Thermal F₂ cleaning: does every surface see the furnace flux?

The saturation law for thermal cleaning gives the removal rate of silicon from the flux of F₂ onto it. Putting the flux of the furnace gas into the law assumes that the reaction leaves the gas above the deposit unchanged. This page drops that assumption for a stack of polysilicon-coated wafers in a batch furnace, derives the first correction and evaluates it at 600 K and 10 torr.

1. The law, and where the assumption enters

The surface has c sites per unit area, and a fraction q of them hold an F adatom. F₂ molecules arrive with flux J and stick with probability s₀(1 − q)², each filling two sites. Adatoms leave at a rate of kcq atoms per unit area and time, all of them bound in SiF₄. In the steady state

  2s₀J(1 − q)² = kcq.   (1)

With b = kc/(2s₀J) this reads (1 − q)² = bq. The two roots have product 1, and the coverage is the one below 1:

  q = 1 + b/2 − √(b + b²/4).   (2)

Four adatoms remove one silicon atom, so a smooth film with N atoms per unit volume recedes at the rate

  R = kcq/(4N).   (3)

These equations are local: they hold at each point with the flux that arrives there. The assumption enters when we replace J by

  J₀ = p/√(2πMk_BT),   (4)

the flux from a Maxwellian gas of pure F₂, of molecular mass M, at the furnace pressure p and temperature T. We write b₀, q₀ and R₀ for the values that follow from J₀.

The reaction Si + 2F₂ → SiF₄, however, replaces F₂ by product. Where SiF₄ has mole fraction y, the partial pressure of F₂ is (1 − y)p, so that

  J = J₀(1 − y),   b = b₀/(1 − y).   (5)

The correction therefore needs two things: the response of R to J, and the size of y.

2. Response of the rate to the flux

Take the logarithm of (1 − q)²/q = b and differentiate, using d ln b = −d ln J:

  [2/(1 − q) + 1/q] dq = d ln J.

Since R is proportional to q, the reaction order in F₂ is

  m = d ln R/d ln J = (1 − q)/(1 + q) = √(b/(b + 4)).   (6)

The last form uses (1 + q)² = (1 − q)² + 4q = (b + 4)q. On a nearly bare surface (b ≫ 1), m approaches 1 and the rate follows the flux. On a nearly saturated surface (b ≪ 1), m approaches √b/2, which is small. We write m₀ for the order at J₀.

3. The gas between two wafers

Consider two wafers of radius a, separated by a gap h ≪ a. Our premises are:

• Polysilicon covers both faces, and the state is steady.
• Temperature and total pressure are uniform.
• The gas is an ideal continuum mixture of F₂ and SiF₄, with number density n = p/(k_BT) and a constant binary diffusion coefficient D.
• The fraction y depends on the radius r and is uniform across the gap.
• The gas at the rim is pure F₂, so y = 0 at r = a.
• SiF₄ neither adsorbs nor reacts.

Let Φ be the radial flux of SiF₄ molecules, averaged over the gap and counted positive outward. Each face releases NR molecules per unit area and time, so

  (1/r) d(rΦ)/dr = 2NR/h.   (7)

Two F₂ molecules are consumed for each SiF₄ molecule made, and both fluxes vanish on the axis. The F₂ flux is thus −2Φ, and the total flux is −Φ, a net inflow. Fick's law in a moving mixture gives the flux of a species as its share of the total flux plus diffusion:

  Φ = −yΦ − nD dy/dr,   so   Φ = −nD d ln(1 + y)/dr.   (8)

Define v = ln(1 + y), ρ = r/a and f = R/R₀. Since 1 − y = 2 − exp(v), the function f(v) is the coverage (2) at b = b₀/(2 − exp(v)), divided by q₀. It equals 1 at v = 0 and falls as v rises. Putting (8) into (7) gives

  (1/ρ) d(ρ dv/dρ)/dρ = −4εf(v),   (9)

with dv/dρ = 0 at ρ = 0 and v = 0 at ρ = 1, where

  ε = NR₀a²/(2nDh) = kcq₀a²/(8nDh).   (10)

This depletion parameter is the production rate per gas molecule in the gap, 2NR₀/(nh), times the diffusion time a²/(4D). The assumption J = J₀ is the limit ε → 0.

4. The first correction

For ε ≪ 1, v is of order ε, so to first order we may put f = 1 on the right of (9). Two integrations give v = ε(1 − ρ²), and y equals v to this order. By (5) the flux falls by the fraction ε(1 − ρ²), and by (6) the rate falls by m₀ times that fraction:

  R(r) = R₀[1 − m₀ε(1 − r²/a²) + O(ε²)].   (11)

The rim is cleaned at the uncorrected rate, and the centre is cleaned most slowly. The fractional loss at the centre, L = 1 − R(0)/R₀, is m₀ε to first order. The mean of 1 − ρ² over a disc is 1/2, so the loss averaged over the wafer is m₀ε/2.

5. Bounds on the full loss

Equation (9) also bounds what the expansion leaves out. Integrating it twice without expanding gives

  v(ρ) = 4ε ∫ from ρ to 1 (dσ/σ) ∫ from 0 to σ t f(v(t)) dt.   (12)

The rate is not negative, so v ≥ 0 and hence f ≤ 1. Then (12) gives v ≤ ε(1 − ρ²), which keeps y below 1 provided ε < ln 2. Because f falls with v, putting this upper bound back into (12) gives a lower bound. At the centre, after exchanging the order of integration, the lower bound is

  v₋ = 4ε ∫ from 0 to 1 t ln(1/t) f(ε(1 − t²)) dt.

For ε < ln 2 the loss, with all orders included, therefore obeys

  1 − f(v₋) ≤ L ≤ 1 − f(ε).   (13)

6. Size at 600 K and 10 torr

With M = 38 amu, the furnace gas has J₀ = 2.33 × 10²¹ cm⁻² s⁻¹ and n = 1.61 × 10¹⁷ cm⁻³. The remaining values are assumed parameters of a model film and furnace, and the results below are the model's:

  s₀ = 10⁻⁴
  k = 50 s⁻¹
  c = 10¹⁵ cm⁻²
  N = 5 × 10²² cm⁻³
  D = 25 cm²/s
  a = 100 mm
  h = 10 mm

The uncorrected law gives b₀ = 0.107, q₀ = 0.722 and R₀ = 1.80 nm/s. The reaction order is m₀ = 0.162, and the depletion parameter is ε = 0.112.

To first order, the centre of the wafer receives 11.2 % less F₂ than the rim, but its rate is lower by just 1.81 %, because saturation scales the change by m₀. The wafer average is lower by 0.906 %. The bounds (13) place the full centre loss between 2.05 % and 2.08 %, so the first correction accounts for at least 87 % of it.

The table repeats the calculation for a narrower and a wider assumed gap. All three cases have ε < ln 2.

  h (mm)  |  ε  |  first-order loss (%)  |  bounds on L (%)
  5  |  0.224  |  3.63  |  4.67 to 4.90
  10  |  0.112  |  1.81  |  2.05 to 2.08
  20  |  0.0560  |  0.906  |  0.962 to 0.970

In each row the first correction lies below the full loss, and its relative shortfall shrinks as the gap widens.

7. Dependence on the assumed sticking probability

Combining (6) and (10) gives

  m₀ε = [kca²/(8nDh)] × q₀(1 − q₀)/(1 + q₀).   (14)

The sticking probability s₀ enters through q₀ in the last factor. The derivative of that factor is (1 − 2q₀ − q₀²)/(1 + q₀)², so it peaks at q₀ = √2 − 1, where its value is 3 − 2√2. At lower coverage the film consumes less F₂, and at higher coverage its rate responds less to the shortage. With the other parameters fixed and h = 10 mm, the first-order centre loss is therefore at most 2.67 % for any s₀, and it reaches this value at s₀ = 1.30 × 10⁻⁵.

The centre loss rises to a single maximum and falls again as s₀ carries the surface from nearly bare to nearly saturated, and the bounds on the full loss follow the same shape. The plot shows m₀ε and the two bounds (13) against s₀ at 600 K, 10 torr and h = 10 mm, with the other parameters as in section 6. Near the maximum both bounds lie a little above m₀ε, so the first correction slightly underestimates the largest loss.

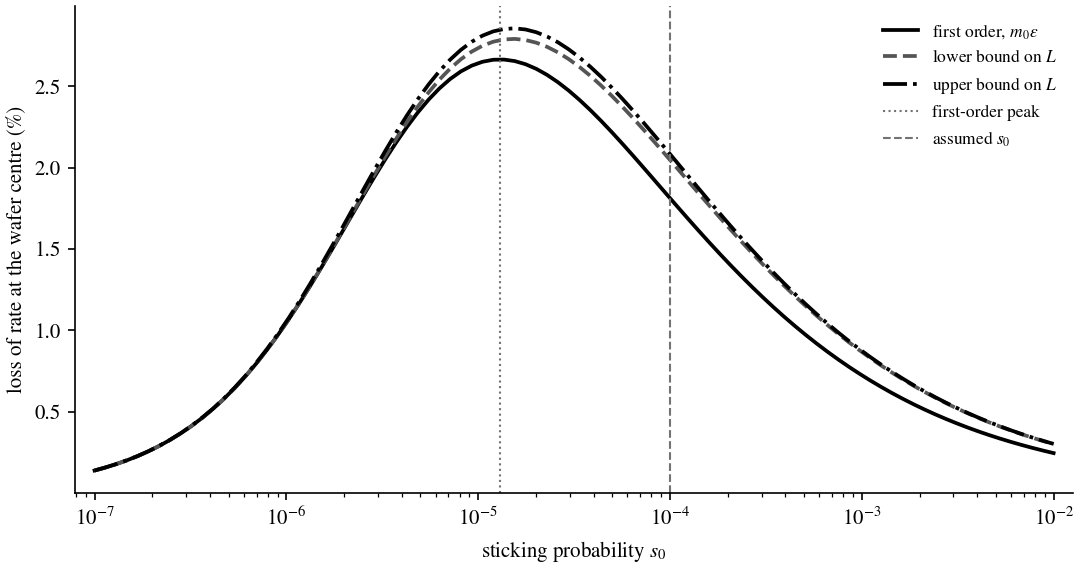

